CLOSED-FORM STATES OF THE SOFT-CORE COULOMB POTENTIAL

Conventions. One nonrelativistic, spinless electron moves in the fixed potential

V = −Z/s,  s = √(x² + a²),  Z > 0,  a > 0.

Here x is the coordinate on a line, or the distance from the centre in two or three dimensions, and a is the softening length. Atomic units (ħ = mₑ = e = 4πε₀ = 1) hold unless stated otherwise: the length unit is a₀ = 0.0529 nm, the energy unit E_h = 27.2 eV, the field unit E_h/(e a₀) = 5.14 × 10¹¹ V/m. A prime is the derivative with respect to a function's own argument.

Problem 1. One equation for three geometries

Bring the Schrödinger equation in one, two and three dimensions to a common form. Then change the variable from x to s.

Solution. In three dimensions put ψ = u(x) Y_lm/x; the centrifugal term is l(l + 1)/(2x²). In two dimensions put ψ = u(x) exp(imφ)/√x; the term is (m² − 1/4)/(2x²). On a line ψ = u and there is no such term. All cases read

Hu = −½u″ + p(p − 1)u/(2x²) − Zu/s = Eu,  (1)

with

p = 0 for even states on a line,
p = 1 for odd states on a line,
p = |m| + 1/2 in two dimensions,
p = l + 1 in three dimensions.

In each case a regular solution is x^p times a smooth even function of x, so put u = x^p f(s). With ds/dx = x/s and d²s/dx² = a²/s³,

u″ = p(p − 1)x^(p−2) f + x^p [(x²/s²)f″ + (2p/s + a²/s³)f′].

The first term cancels the centrifugal term in (1). With x² = s² − a² the rest is

(1 − a²/s²)f″ + (2p/s + a²/s³)f′ + 2(E + Z/s)f = 0.  (2)

The square root is gone: the coefficients are rational in s.

Problem 2. A terminating solution

Find all solutions of (2) of the form f = (1 + λs) exp(−ks) with k > 0.

Solution. The derivatives are

f′ = (λ − k − kλs) exp(−ks),
f″ = (k² − 2kλ + k²λs) exp(−ks).

Insert them in (2), divide by exp(−ks) and collect powers of s. The coefficients are

s⁻³:  a²(λ − k)
s⁻²:  a²k(λ − k)
s⁻¹:  2Z + 2p(λ − k) − a²k²λ
s⁰:  k² + 2E + 2λ[Z − (p + 1)k]
s¹:  λ(k² + 2E)

Distinct powers are linearly independent on s > a, so each coefficient must vanish. The first two both give λ = k; a bare exponential (λ = 0) is therefore no solution. The last gives E = −k²/2. The s⁰ line then gives k = Z/(p + 1), and the s⁻¹ line gives a² = 2Z/k³. Hence

u = x^p (1 + ks) exp(−ks),  (3)

k = Z/(p + 1),  a² = 2(p + 1)³/Z²,  E = −Z²/[2(p + 1)²].  (4)

There are four independent conditions on the three unknowns λ, k, E, so one condition falls on the potential: the problem is conditionally solvable. At fixed Z the required a grows strictly with p, so two states (3) with different p belong to different potentials. The product ka = √(2(p + 1)) does not depend on Z.

Problem 3. Which level is it?

Show that, under (4), the function (3) is the lowest state of its symmetry class (given parity, m or l).

Solution. Integrals run over the whole line in one dimension and over x > 0 otherwise. The function u decays exponentially, so it is normalisable. Since f > 0, a smooth real trial function of the same class can be written w = ug with g(x) smooth. Let g and g′ grow no faster than a power. From Hu = Eu,

(H − E)(ug) = −u′g′ − ½ug″ = −(u²g′)′/(2u).  (5)

Multiply by ug and integrate by parts. The boundary term u²gg′ vanishes at infinity, and in the radial cases also at x = 0, where u² ∝ x^(2p) with p > 0. Thus

∫w(H − E)w dx = ½∫u²g′² dx ≥ 0.  (6)

Equality holds for constant g. By the variational principle E is the lowest level of the class. In particular:

Line, ground state (p = 0): a² = 2/Z², E = −Z²/2.
Plane, ground state (p = 1/2): a² = 27/(4Z²), E = −2Z²/9.
Line, lowest odd state (p = 1): a² = 16/Z², E = −Z²/8.
Space, nodeless radial state (p = l + 1): a² = 2(l + 2)³/Z², E = −Z²/[2(l + 2)²].

Problem 4. Norm and size

For f = (1 + ks) exp(−ks) evaluate J_q = ∫₀^∞ x^(2q) f² dx, q ≥ 0. Deduce ⟨x²⟩, where ⟨A⟩ = ∫Au² dx / ∫u² dx.

Solution. Put x = a sinh t, so that s = a cosh t and dx = a cosh t dt. With b = 2ka = √(8(p + 1)),

J_q = a^(2q+1) ∫₀^∞ (sinh t)^(2q) [cosh t + b cosh²t + (b²/4) cosh³t] exp(−b cosh t) dt.

The modified Bessel function K_q has the integral representation

∫₀^∞ (sinh t)^(2q) exp(−b cosh t) dt = C_q G_q(b),

where C_q = 2^q Γ(q + 1/2)/√π and G_q = K_q(b)/b^q. Each factor cosh t acts as −d/db, so

J_q = a^(2q+1) C_q [−G_q′ + bG_q″ − (b²/4)G_q‴].

The Bessel recurrence G_q′ = −bG_(q+1) gives

G_q″ = −G_(q+1) + b²G_(q+2),
G_q‴ = 3bG_(q+2) − b³G_(q+3).

The terms in G_(q+1) cancel, leaving

J_q = ¼ a^(2q+1) C_q b^(1−q) [K_(q+2)(b) + bK_(q+3)(b)].  (7)

The norm ∫u² dx is J_p in the radial cases and 2J_p on the line. In both, ⟨x²⟩ = J_(p+1)/J_p. Since C_(p+1)/C_p = 2p + 1,

⟨x²⟩ = (2p + 1)(a²/b) [K_(p+3)(b) + bK_(p+4)(b)] / [K_(p+2)(b) + bK_(p+3)(b)].  (8)

Problem 5. A donor set back from a two-dimensional channel

An electron is confined to a plane and has an isotropic parabolic band of mass μmₑ. A fixed charge +e sits at distance a from the plane. The whole is embedded in a uniform dielectric of relative permittivity ε, with no other carriers. For this model assume μ = 0.2 and ε = 10. At which setback is (3) the ground state? Give its binding energy and rms radius.

Solution. At in-plane distance x from the point nearest the donor, the electron–donor distance is s. The potential energy in SI units is −e²/(4πε₀εs). In the units

a* = (ε/μ)a₀ = 2.65 nm,  E* = (μ/ε²)E_h = 54.4 meV

the radial equation is (1) with Z = 1. The ground state has m = 0, so p = 1/2. By (4) the setback is a = (3√3/2)a* = 6.87 nm and the binding energy is 2E*/9 = 12.1 meV. Equation (8) with b = √12 gives the model's rms radius, 8.18 nm.

Problem 6. The one-dimensional model hydrogen atom

Take Z = 1 on a line. Choose a so that the ground level E₀ equals −1/2, the Bohr ground level of hydrogen with a fixed nucleus. Show that the choice is unique. Give the normalised state, its size, and a bound on the excitation energy of the lowest odd level E₁.

Solution. For p = 0, (4) gives k = 1, a² = 2 and E = −1/2, and by Problem 3 this is the ground level. The softening length is √2 a₀ = 0.0748 nm and the ionisation energy is 13.6 eV.

Uniqueness: an attractive potential on a line that vanishes at infinity has a bound ground state. If a₁ < a₂, the potential with a₁ lies below that with a₂ at every x. Using the ground state for a₂ as a trial function for a₁ gives E₀(a₁) < E₀(a₂). So E₀ rises strictly with a and takes the value −1/2 once.

With b = 2√2, (7) gives

ψ₀ = (1 + s) exp(−s)/√N,  s = √(x² + 2),  (9)

N = 2J₀ = 2[K₂(2√2) + 2√2 K₃(2√2)] = 1.052.

From (8), ⟨x²⟩ = 1.787, an rms extent of 0.0707 nm.

The odd state (3) needs a² = 16 and does not belong to this atom. Instead use the odd trial function w = xu, that is g = x, in (6):

E₁ − E₀ ≤ 1/(2⟨x²⟩) = 0.280, or 7.61 eV.

Problem 7. Polarisability of the model atom

Add a static field F through the term +Fx. Find the polarisability α, defined by the second-order level shift −αF²/2.

Solution. Here u = (1 + s) exp(−s). Write the perturbed state to first order as u(1 + Fg). The first-order shift ⟨x⟩F vanishes by parity, so (H − E₀)(ug) = −xu. By (5),

(u²g′)′ = 2xu².

Integrate with u²g′ → 0 at infinity. Because x dx = s ds, the integral is elementary:

u²g′ = −2∫ₛ^∞ σ(1 + σ)² exp(−2σ) dσ = −¼P(s) exp(−2s),

P(s) = 4s³ + 14s² + 18s + 9.

The second-order shift is F²⟨xg⟩. Replace xu² by ½(u²g′)′ and integrate by parts: ⟨xg⟩ = −½⟨g′²⟩. Therefore

α = ⟨g′²⟩ = (1/(8N)) ∫₀^∞ P(s)² exp(−2s)/(1 + s)² dx.  (10)

Numerical quadrature with s = √(x² + 2) gives α = 13.1 atomic units.

Problem 8. The model atom in a laser field

A laser is linearly polarised along x, with peak field F₀ and intensity I = ½ε₀cF₀² in SI units. Use the dipole coupling +Fx and treat the field as frozen at its peak value.

(a) Find the second-order shift at I = 1.0 × 10¹³ W/cm².
(b) Find the intensity at which the top of the potential barrier sinks to the unperturbed level −1/2.

Solution. (a) The peak field is F₀ = 0.0169 atomic units. By (10) the second-order term lowers the level by αF₀²/2 = 50.6 meV.

(b) For F > 0 the barrier lies at negative x; put y = −x > 0. The potential −1/s − Fy stays at or below −1/2 for all y > 0 if and only if F is at least the maximum of

B(y) = (1/2 − 1/s)/y.

B is negative for s < 2, positive for s > 2, and tends to zero at large y, so it has a maximum. The condition B′ = 0 reads y²/s³ = 1/2 − 1/s. With y² = s² − 2 this becomes

s³ − 4s² + 4 = 0.

The cubic is negative at s = √2, falls until s = 8/3 and then rises without bound. It thus has one root above √2, namely s = 3.709, where y = 3.429. The barrier-suppression field is

F_b = y/s³ = 0.0672 atomic units = 3.46 × 10¹⁰ V/m.

For the unsoftened potential −1/y and the same level, B = (1/2 − 1/y)/y peaks at y = 4 with the value 1/16. Since s > y, softening raises B at every y; it raises the threshold field by the factor 16F_b = 1.08.

In case (a), F₀/F_b = 0.251, so the barrier top lies above the unperturbed level. For the model atom with a² = 2 and ground state (9), it reaches that level at the intensity 1.58 × 10¹⁴ W/cm².

The distance y from the centre is varied in the figure, which shows the potential −1/s − Fy of the model atom (Z = 1, a² = 2) without a field and at the fields F₀ = 0.0169 and F_b = 0.0672 atomic units. At F₀ a wide barrier still rises well above the unperturbed level −1/2. At F_b its top just touches that level, at y = 3.429.

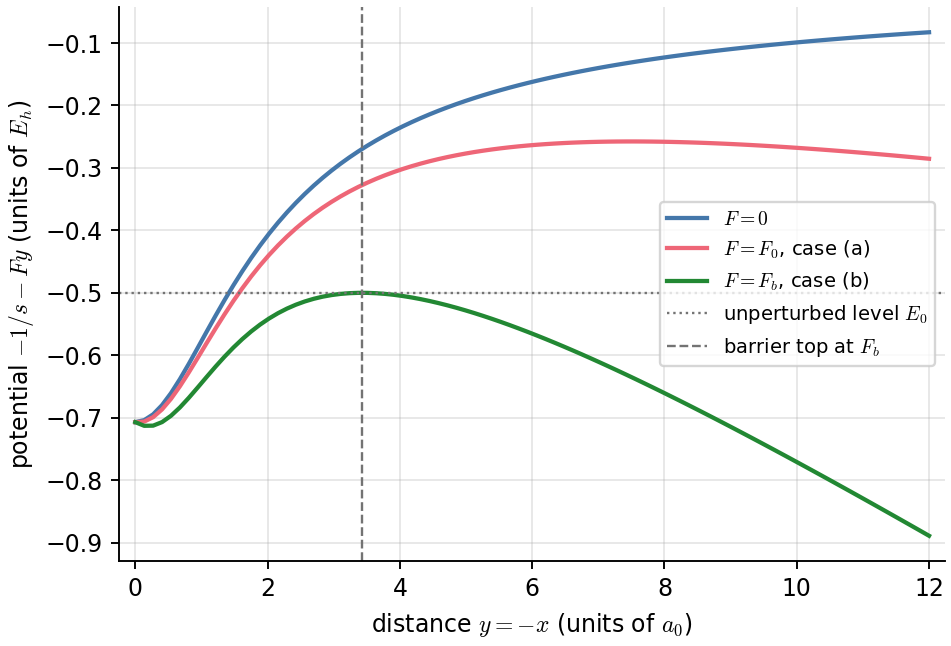

